# Dopant concentration at a parabolically moving oxide interface

**Model and conventions**

- Phosphorus-doped silicon oxidises in dry oxygen at 1100 °C. The initial doping is uniform, $C_B$ = 10¹⁶ cm⁻³.
- $x$ is the depth in the silicon lattice, measured from the original surface. The oxide starts from zero thickness and grows as $X=(Bt)^{1/2}$.
- Oxide of thickness $X$ consumes silicon of thickness $aX$, with $0<a<1$ and fixed lateral dimensions. The interface lies at $s=aX$, and silicon fills $x>s$.
- $D$ is constant in silicon, and $C\to C_B$ at great depth. Dopant does not diffuse in the oxide, and the interface stores none.
- Segregation holds at the interface: $m=C_s/C_{ox}$, silicon side over oxide side.
- Assumed parameters: $a$ = 0.44, $B$ = 7.5 × 10⁻¹⁴ cm²/s, $D$ = 1.5 × 10⁻¹³ cm²/s, and $m$ = 10 for phosphorus. The numerical results belong to this model.

Wanted: $C_s/C_B$.

## Wrong attempt

**This attempt is wrong. Its result must not be used.**

**Line 1.** The profile that satisfies the diffusion equation, the initial condition and the deep limit is taken as

$$C=C_B+A\,\operatorname{erfc}\frac{x}{2\sqrt{Dt}} .$$

**Line 2.** At $x=s$ the argument is constant:

$$b=\frac{a}{2}\sqrt{\frac{B}{D}},\qquad C_s=C_B+A\,\operatorname{erfc}b .$$

**Line 3.** The interface sweeps up dopant at the rate $C_s\dot s$. The oxide takes $C_{ox}\dot s$, and the rest diffuses into the silicon:

$$-D\,\frac{\partial C}{\partial x}\Big|_s=(C_s-C_{ox})\,\dot s=C_s\left(1-\frac1m\right)a\dot X .$$

**Line 4.** Eliminating $A$ gives the wrong result, marked by a tilde:

$$\frac{\tilde C_s}{C_B}=\frac{1}{1+\left(\frac1m-1\right)G},\qquad G=\sqrt{\pi}\,b\,e^{b^2}\operatorname{erfc}b .$$

For phosphorus this gives $\tilde C_s/C_B$ = 1.27. For $m=1$ it gives $\tilde C_s=C_B$: no redistribution.

## Symptom

Count the dopant at $m=1$, per unit area.

- The wrong profile is flat, so the remaining silicon has neither gained nor lost dopant.
- The consumed silicon held $C_B\,aX$.
- The oxide has $C_{ox}=C_B$ over its full thickness, so it holds $C_BX$.

The oxide holds more than the consumed silicon supplied. The excess is

$$C_BX-C_BaX=(1-a)\,C_BX>0 .$$

After 3600 s the oxide is 164 nm thick, and the excess is 9.20 × 10¹⁰ cm⁻². No source supplies it.

## Faulty line

Line 3 is at fault. It fills new oxide at the rate $\dot s=a\dot X$, which is the rate at which silicon disappears. Oxide appears at the rate $\dot X$, because each consumed thickness expands by the factor $1/a$. The two terms need different speeds:

| Process | Rate per unit area |
|---|---|
| Dopant released by consumed silicon | $C_s\,a\dot X$ |
| Dopant built into new oxide | $C_{ox}\,\dot X$ |

Line 3 therefore omits an uptake $(1-a)C_{ox}\dot X$. Since $C_{ox}$ is constant in time, the missing dose is $(1-a)C_{ox}X$ for any $m$. At $m=1$ this is the excess found above.

## Mended derivation

**1. Balance.** Release minus uptake equals the flux into the silicon:

$$-D\,\frac{\partial C}{\partial x}\Big|_s=C_s\,a\dot X-\frac{C_s}{m}\dot X=C_s\left(a-\frac1m\right)\dot X .$$

**2. Left side.** Differentiating the profile of Line 1 gives

$$-D\,\frac{\partial C}{\partial x}\Big|_s=A\sqrt{\frac{D}{\pi t}}\;e^{-b^2}.$$

**3. Right side.** With $\dot X=\tfrac12\sqrt{B/t}$ and $a\sqrt B=2b\sqrt D$,

$$C_s\left(a-\frac1m\right)\dot X=C_s\left(1-\frac{1}{am}\right)b\sqrt{\frac{D}{t}} .$$

**4. Amplitude.** The factor $\sqrt{D/t}$ cancels, so one constant $A$ satisfies the balance at all $t>0$:

$$A=C_s\left(1-\frac{1}{am}\right)\sqrt\pi\,b\,e^{b^2}.$$

**5. Surface value.** Insert $A$ into $C_s=C_B+A\operatorname{erfc}b$ and solve:

$$\boxed{\frac{C_s}{C_B}=\frac{1}{1+\left(\frac{1}{am}-1\right)\sqrt\pi\,b\,e^{b^2}\operatorname{erfc}b}}$$

### Check by counting dopant

The integral needed is

$$\int_b^\infty\operatorname{erfc}u\,du=\frac{e^{-b^2}}{\sqrt\pi}-b\operatorname{erfc}b=\frac{e^{-b^2}}{\sqrt\pi}\,(1-G).$$

It is positive, so $0<G<1$ for $b>0$, and the denominator of the boxed result is positive for every $m>0$.

The gain of the remaining silicon is $2\sqrt{Dt}\,A$ times this integral. With $aX=2b\sqrt{Dt}$, the gain becomes

$$\int_s^\infty(C-C_B)\,dx=aX\,C_s\left(1-\frac1{am}\right)(1-G).$$

Add the oxide content $C_sX/m=aX\,C_s/(am)$:

$$aX\,C_s\left[1+\left(\frac1{am}-1\right)G\right]=aX\,C_B .$$

This is the dopant that the consumed silicon held. The budget closes.

### Consequences

- **No redistribution** requires $m=1/a$, here 2.27. Then $C_{ox}=aC_B$: the same dopant fills a layer $1/a$ times as thick.
- **Depletion** follows for $m<1/a$, **pile-up** for $m>1/a$.
- **Slow diffusion**, $b\to\infty$: $G\to1$ and $C_s\to am\,C_B$. Again $C_{ox}\to aC_B$.

## Size of the error

Dividing the wrong result by the mended one gives

$$\frac{\tilde C_s}{C_s}-1=\frac{1-a}{am}\;\frac{G}{1+\left(\frac1m-1\right)G}>0 .$$

The slip overstates $C_s$ for every $m>0$. For $1<m<1/a$ it also reverses the sign of the redistribution, predicting pile-up where the silicon is depleted.

The plot below shows the mended and the wrong surface concentration, relative to $C_B$, against $m$, with $a$ = 0.44, $B$ = 7.5 × 10⁻¹⁴ cm²/s and $D$ = 1.5 × 10⁻¹³ cm²/s held fixed. The wrong curve lies above the mended one throughout and crosses the level of no redistribution at $m=1$ instead of $m=1/a$ = 2.27. Between these two values the curves lie on opposite sides of that level.

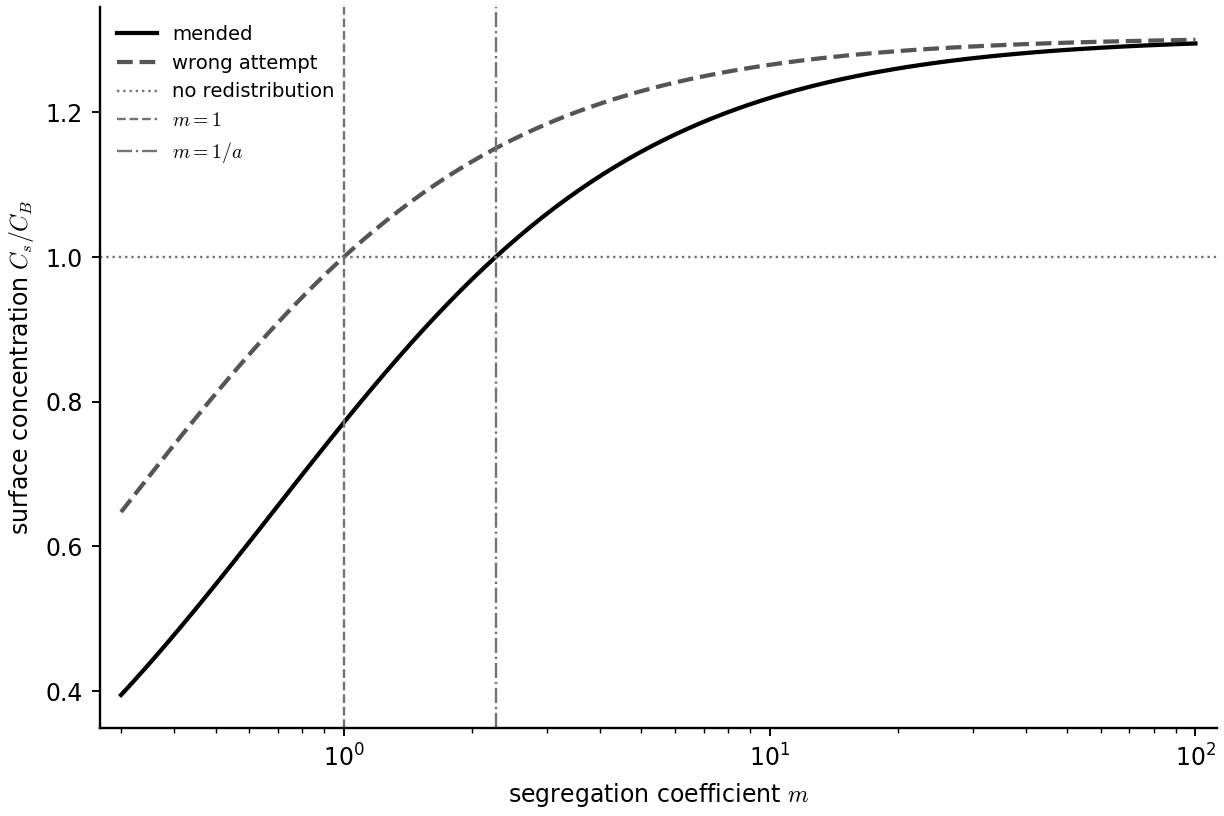

The assumed parameters give $b$ = 0.156 and $G$ = 0.233. The table keeps $a$, $B$ and $D$ fixed and varies $m$.

| $m$ | Mended $C_s/C_B$ | Wrong $\tilde C_s/C_B$ | Error in $C_s$ |
|---|---|---|---|
| 1 | 0.771 | 1 | 29.7 % |
| $1/a$ = 2.27 | 1 | 1.15 | 15.0 % |
| 10 (phosphorus, assumed) | 1.22 | 1.27 | 3.76 % |

For phosphorus the mended surface concentration is 1.22 × 10¹⁶ cm⁻³, against 1.27 × 10¹⁶ cm⁻³ from the wrong attempt. The concentration is overstated by 3.76 %, and the pile-up above the background, $C_s-C_B$, by 20.8 %.

At $m=1$ the mended surface concentration is 7.71 × 10¹⁵ cm⁻³. The silicon surface is depleted by 22.9 %, where the wrong attempt predicts no change.